# Thickness-index degeneracy in cycle-resolved ellipsometry

## The readings and the question

A TiO$_2$ film is grown by atomic layer deposition on fused silica. A single-wavelength ellipsometer at 633 nm reads the phase $\Delta$ on the bare substrate and again after 10 cycles, at four angles of incidence $\varphi$. All readings on this page are made for the exercise and rounded as data are.

| $\varphi$ (degrees) | change $\delta\Delta$ (degrees) |
|---|---|
| 45 | −2.15 |
| 65 | 2.57 |
| 70 | 1.59 |
| 75 | 1.02 |

Each $\delta\Delta$ has an independent standard error $\sigma=$ 0.02°. A separate thickness measurement, which makes no use of the optical constants, gives $d_x=$ 0.50 nm with standard error $\sigma_d=$ 0.03 nm. Its error is independent of the ellipsometric ones.

The unknowns are the thickness $d$ and the permittivity $\varepsilon$ of the film. The questions are what the four phases determine by themselves, what the thickness reading adds, and how the errors carry through.

## Model and conventions

- The film is a homogeneous, isotropic, nonmagnetic slab with flat, parallel faces. It is transparent, with real $\varepsilon>1$.
- The ambient is vacuum. The substrate is a transparent half-space with an assumed permittivity $\varepsilon_s=$ 2.1. The inferred permittivity is therefore a result of this model.
- Fields vary as $e^{-i\omega t}$, so a wave that advances by $z$ gains the factor $e^{iqz}$.
- The ellipsometric ratio is $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$. Here $r_p$ is the reflection coefficient of the magnetic field and $r_s$ that of the electric field. Reversing the sign of $r_p$ shifts $\Delta$ by $\pi$ and leaves $\delta\Delta$ unchanged.

With $k=2\pi/\lambda$ and $u=\sin^2\varphi$, the normal wavenumbers in vacuum, film and substrate are

$$q_0=k\cos\varphi,\qquad q=k\sqrt{\varepsilon-u},\qquad q_s=k\sqrt{\varepsilon_s-u}.$$

The expansion below is to first order in $d/\lambda$ at a fixed angle with $0<\varphi<\pi/2$. It requires $\varepsilon_s\neq1$ and an angle other than the Brewster angle of the bare substrate, where $\tan^2\varphi=\varepsilon_s$ and $r_p$ vanishes.

## First-order response of one polarisation

Both polarisations can be treated together. Let $Y=q$ for s and $Y=q/\varepsilon$ for p, with $Y_0$ and $Y_s$ formed in the same way for vacuum and substrate. The two interfaces have the reflection coefficients

$$a=\frac{Y_0-Y}{Y_0+Y},\qquad b=\frac{Y-Y_s}{Y+Y_s}.$$

Summing the multiple reflections gives

$$r=\frac{a+bX}{1+abX},\qquad X=e^{2iqd}.$$

At $d=0$ we have $X=1$, and $r$ reduces to $(Y_0-Y_s)/(Y_0+Y_s)$, the value of the bare substrate. The derivative there is

$$\left.\frac{dr}{dX}\right|_{X=1}=\frac{b(1-a^2)}{(1+ab)^2}.$$

The two combinations in it are

$$1-a^2=\frac{4Y_0Y}{(Y_0+Y)^2},\qquad 1+ab=\frac{2Y(Y_0+Y_s)}{(Y_0+Y)(Y+Y_s)}.$$

Substituting them, dividing by the bare-substrate $r$ and using $dX/dd=2iq$ at $d=0$ gives

$$\delta\ln r=2iqd\,\frac{Y_0\,(Y^2-Y_s^2)}{Y\,(Y_0^2-Y_s^2)}.$$

## The common factor

For s polarisation, $q^2-q_s^2=k^2(\varepsilon-\varepsilon_s)$ and $q_0^2-q_s^2=k^2(1-\varepsilon_s)$. Hence

$$\delta\ln r_s=2iq_0d\,\frac{\varepsilon_s-\varepsilon}{\varepsilon_s-1}.$$

For p polarisation, multiply numerator and denominator by $\varepsilon_s^2/k^2$. They factor as

$$\varepsilon\varepsilon_s^2\left(\frac{\varepsilon-u}{\varepsilon^2}-\frac{\varepsilon_s-u}{\varepsilon_s^2}\right)=(\varepsilon_s-\varepsilon)\left[\varepsilon_s-u\,\frac{\varepsilon_s+\varepsilon}{\varepsilon}\right],$$

$$\varepsilon_s^2\left(1-u-\frac{\varepsilon_s-u}{\varepsilon_s^2}\right)=(\varepsilon_s-1)\left[\varepsilon_s-u(\varepsilon_s+1)\right].$$

Therefore

$$\delta\ln r_p=2iq_0d\,\frac{\varepsilon_s-\varepsilon}{\varepsilon_s-1}\;\frac{\varepsilon_s-u(\varepsilon_s+\varepsilon)/\varepsilon}{\varepsilon_s-u(\varepsilon_s+1)}.$$

In the difference $\delta\ln r_p-\delta\ln r_s$, the bracketed numerators combine to

$$u(\varepsilon_s+1)-u\,\frac{\varepsilon_s+\varepsilon}{\varepsilon}=u\,\varepsilon_s\,\frac{\varepsilon-1}{\varepsilon}.$$

The result is

$$\boxed{\;\delta\ln\rho=iK(\varphi)\,J,\qquad J=d\,F(\varepsilon),\qquad F(\varepsilon)=\frac{(\varepsilon-1)(\varepsilon-\varepsilon_s)}{\varepsilon}\;}$$

$$K(\varphi)=-\frac{4\pi}{\lambda}\,\frac{\varepsilon_s\cos\varphi\sin^2\varphi}{(\varepsilon_s-1)(\varepsilon_s\cos^2\varphi-\sin^2\varphi)}.$$

The angle enters through $K$, which contains no film property. The film enters through $J$, which contains no angle.

## Why more angles do not help

For a transparent film $J$ is real, so to first order

$$\delta\Delta=K(\varphi)J,\qquad \delta\Psi=0.$$

Consider a fit with $d$ and $\varepsilon$ both free. The derivatives of the phase at angle $\varphi_i$ are

$$\frac{\partial\,\delta\Delta_i}{\partial d}=K_iF,\qquad \frac{\partial\,\delta\Delta_i}{\partial\varepsilon}=K_i\,d\,F'(\varepsilon).$$

Their ratio is the same at every angle. The two columns of the sensitivity matrix are proportional, its rank is one, and the normal matrix of the fit is singular. Further angles reduce the error of $J$ and leave the split between $d$ and $\varepsilon$ undetermined.

If the film absorbs, the derivation still holds with complex $\varepsilon$. Then $\delta\Delta=K\,\mathrm{Re}\,J$ and $\delta\ln\tan\Psi=-K\,\mathrm{Im}\,J$. These are two real numbers for three real unknowns: $d$ and the two parts of $\varepsilon$.

## Step 1: infer $J$ from the phases

With $\delta\Delta_i$ in radians, least squares minimises $\sum_i(\delta\Delta_i-K_iJ)^2$. Setting the derivative with respect to $J$ to zero gives

$$\hat J=\frac{\sum_iK_i\,\delta\Delta_i}{\sum_iK_i^2}.$$

This is linear in the data, with weights $K_i/\sum_jK_j^2$. For independent errors of equal size,

$$\sigma_J^2=\sigma^2\sum_i\left(\frac{K_i}{\sum_jK_j^2}\right)^2=\frac{\sigma^2}{\sum_iK_i^2}.$$

The readings give $\hat J=$ 1.533 nm with $\sigma_J=$ 0.008 nm.

| $\varphi$ (degrees) | fitted $\delta\Delta$ (degrees) | reading minus fit (degrees) |
|---|---|---|
| 45 | -2.140 | -0.010 |
| 65 | 2.589 | -0.019 |
| 70 | 1.577 | 0.013 |
| 75 | 1.014 | 0.006 |

The sum of squared residuals divided by $\sigma^2$ is 1.64. Four readings and one fitted parameter give it an expectation of 3, so the residuals call for no second parameter.

The sign of $\hat J$ already says something about the film. Since $d>0$ and $\varepsilon>1$, a positive $J$ requires $\varepsilon>\varepsilon_s$.

## Step 2: see what remains open

For $\varepsilon>\varepsilon_s>1$,

$$F'(\varepsilon)=1-\frac{\varepsilon_s}{\varepsilon^2}>0,$$

so $F$ rises steadily from zero at $\varepsilon=\varepsilon_s$. Each permittivity above $\varepsilon_s$ therefore has one thickness $d=\hat J/F(\varepsilon)$ that reproduces the fit. The table uses assumed trial permittivities.

| trial $\varepsilon$ | thickness (nm) | growth per cycle (nm) |
|---|---|---|
| 4 | 1.08 | 0.108 |
| 5 | 0.661 | 0.0661 |
| 6 | 0.472 | 0.0472 |
| 7 | 0.365 | 0.0365 |

All four rows have the same first-order phases at all angles. A permittivity chosen in advance thus fixes the reported growth per cycle. At fixed $J$ the sensitivity is

$$\frac{d\ln d}{d\varepsilon}=-\frac{F'}{F}=-\frac{\varepsilon^2-\varepsilon_s}{\varepsilon(\varepsilon-1)(\varepsilon-\varepsilon_s)}.$$

One comparison survives without knowledge of $\varepsilon$. If $\varepsilon$ stays the same from cycle to cycle, then $J_m-J_{m-1}=F(\varepsilon)(d_m-d_{m-1})$ after cycle $m$. The factor $F$ cancels in the ratio of two such increments, so relative growth rates follow from the phases alone.

### Do higher orders separate the trial films?

In a transparent film on a transparent substrate, $q$ and all interface coefficients are real at these angles. Replacing $d$ by $-d$ in the slab formula then turns $X$, and with it $\rho$, into its complex conjugate. Consequently $\delta\Delta$ is odd in $d$ and $\ln\tan\Psi$ is even. The first correction to $\delta\Delta$ is of third order, and the first change of $\Psi$ is of second order.

The full slab formula tests whether these terms help here. Take the first and last trial films of the table, each with its own thickness. Over the four angles, their phases $\Delta$ differ by at most 0.0030° and their $\Psi$ by at most 0.0076°. Both differences are smaller than $\sigma$. Even a reading of $\Psi$ with the same standard error would not separate these two films by one standard error at any of the four angles.

## Step 3: add the thickness reading

With $d=d_x$, the known quantity is $F=\hat J/d_x=$ 3.07. Multiplying the definition of $F$ by $\varepsilon$ gives a quadratic equation,

$$\varepsilon^2-(1+\varepsilon_s+F)\,\varepsilon+\varepsilon_s=0.$$

The product of its roots is $\varepsilon_s$. Since one root lies above $\varepsilon_s$, the other lies below 1 and is excluded by the premise $\varepsilon>1$. The film has

$$\varepsilon=\frac{1+\varepsilon_s+F+\sqrt{(1+\varepsilon_s+F)^2-4\varepsilon_s}}{2}.$$

The number is $\varepsilon=$ 5.80, and the refractive index is $n=\sqrt\varepsilon=$ 2.41. The mean growth per cycle is $d_x/N=$ 0.0500 nm with standard error 0.00300 nm, where $N$ is the number of cycles.

Film thickness $d=\hat J/F(\varepsilon)$ is plotted against the film permittivity, with $\hat J=$ 1.533 nm and $\varepsilon_s=$ 2.1 held fixed. Every point on the falling curve gives the same first-order phases. The thickness reading $d_x=$ 0.50 nm selects one of them, at $\varepsilon=$ 5.80.

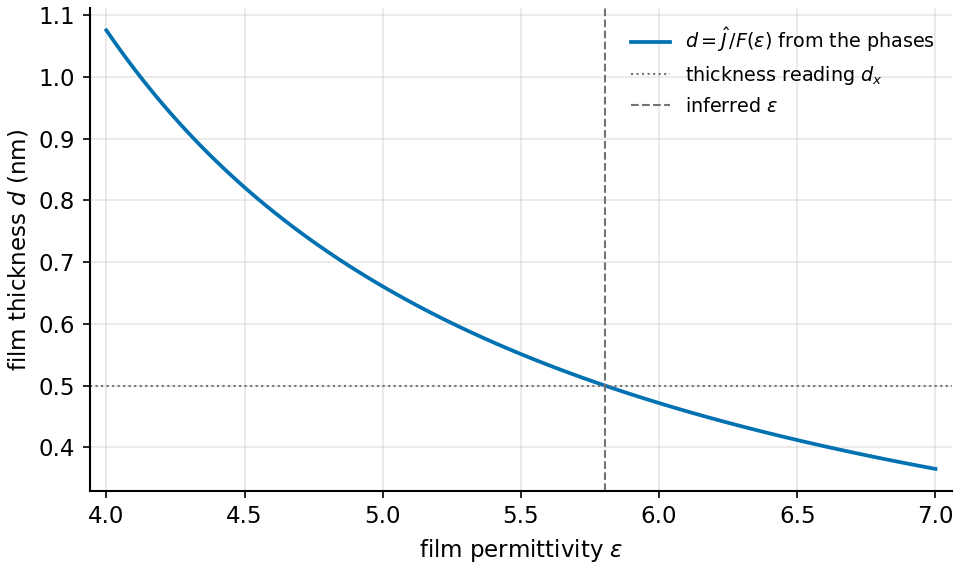

With these values, the full slab formula and the first-order formula give phases that differ by at most 0.0064° at the four angles. This is below $\sigma$, so the first-order inversion is consistent with the data at their stated error.

## Step 4: carry the errors through

Small changes in $J=dF(\varepsilon)$ obey $\delta J=F\,\delta d+d\,F'\,\delta\varepsilon$. Solving for the error of the permittivity gives

$$\delta\varepsilon=\frac{\delta J-F\,\delta d}{d\,F'}.$$

The errors of $J$ and $d$ are independent, so to first order in them

$$\sigma_\varepsilon=\frac{\sqrt{\sigma_J^2+F^2\sigma_d^2}}{d\,F'},\qquad \sigma_n=\frac{\sigma_\varepsilon}{2n}.$$

| source | contribution to $\sigma_\varepsilon$ |
|---|---|
| phases, $\sigma_J/(dF')$ | 0.017 |
| thickness, $F\sigma_d/(dF')$ | 0.196 |
| both, added in squares | 0.197 |

The final values are $\varepsilon=$ 5.8 ± 0.2 and $n=$ 2.41 ± 0.04. The thickness reading contributes the larger part of the error.

The errors of $d$ and $\varepsilon$ are not independent. Multiplying $\delta\varepsilon$ by $\delta d$ and averaging gives the covariance $-F\sigma_d^2/(dF')$, and hence the correlation coefficient

$$c=-\frac{F\sigma_d}{\sqrt{\sigma_J^2+F^2\sigma_d^2}}.$$

Here $c=$ −0.996. The degeneracy survives in this number: an overestimated thickness comes with an underestimated permittivity. Anyone who passes on $d$ and $\varepsilon$ should pass on $c$ as well.

### A common error of the angle

Suppose that every true angle is the nominal angle plus the same small offset $\eta$. The phases are then $K(\varphi_i+\eta)J$, while the fit uses $K(\varphi_i)$. To first order in $\eta$,

$$\frac{\hat J-J}{J}=\eta\,\frac{\sum_iK_iK_i'}{\sum_iK_i^2},\qquad K_i'=\left.\frac{dK}{d\varphi}\right|_{\varphi_i}.$$

For $\eta=$ 0.05° the relative change is −0.186 %. Its magnitude is below the relative standard error $\sigma_J/\hat J=$ 0.520 %. Without the reading at 45° the change would be −0.528 %. The product $K_iK_i'$ is positive at 45° and negative at the other three angles, so readings on both sides of the Brewster angle partly cancel this error.

## Check yourself

**Problem.** Keep the central values and $\sigma_J$. Which standard error of the thickness reading would give $\sigma_\varepsilon=$ 0.1?

**Solution.** Solve the expression for $\sigma_\varepsilon$ for the thickness error:

$$\sigma_d=\frac{\sqrt{(\sigma_\varepsilon\,d\,F')^2-\sigma_J^2}}{F}.$$

This gives 0.0151 nm. The square root also sets a limit: with $\sigma_J$ fixed, no thickness reading brings $\sigma_\varepsilon$ below $\sigma_J/(dF')=$ 0.017.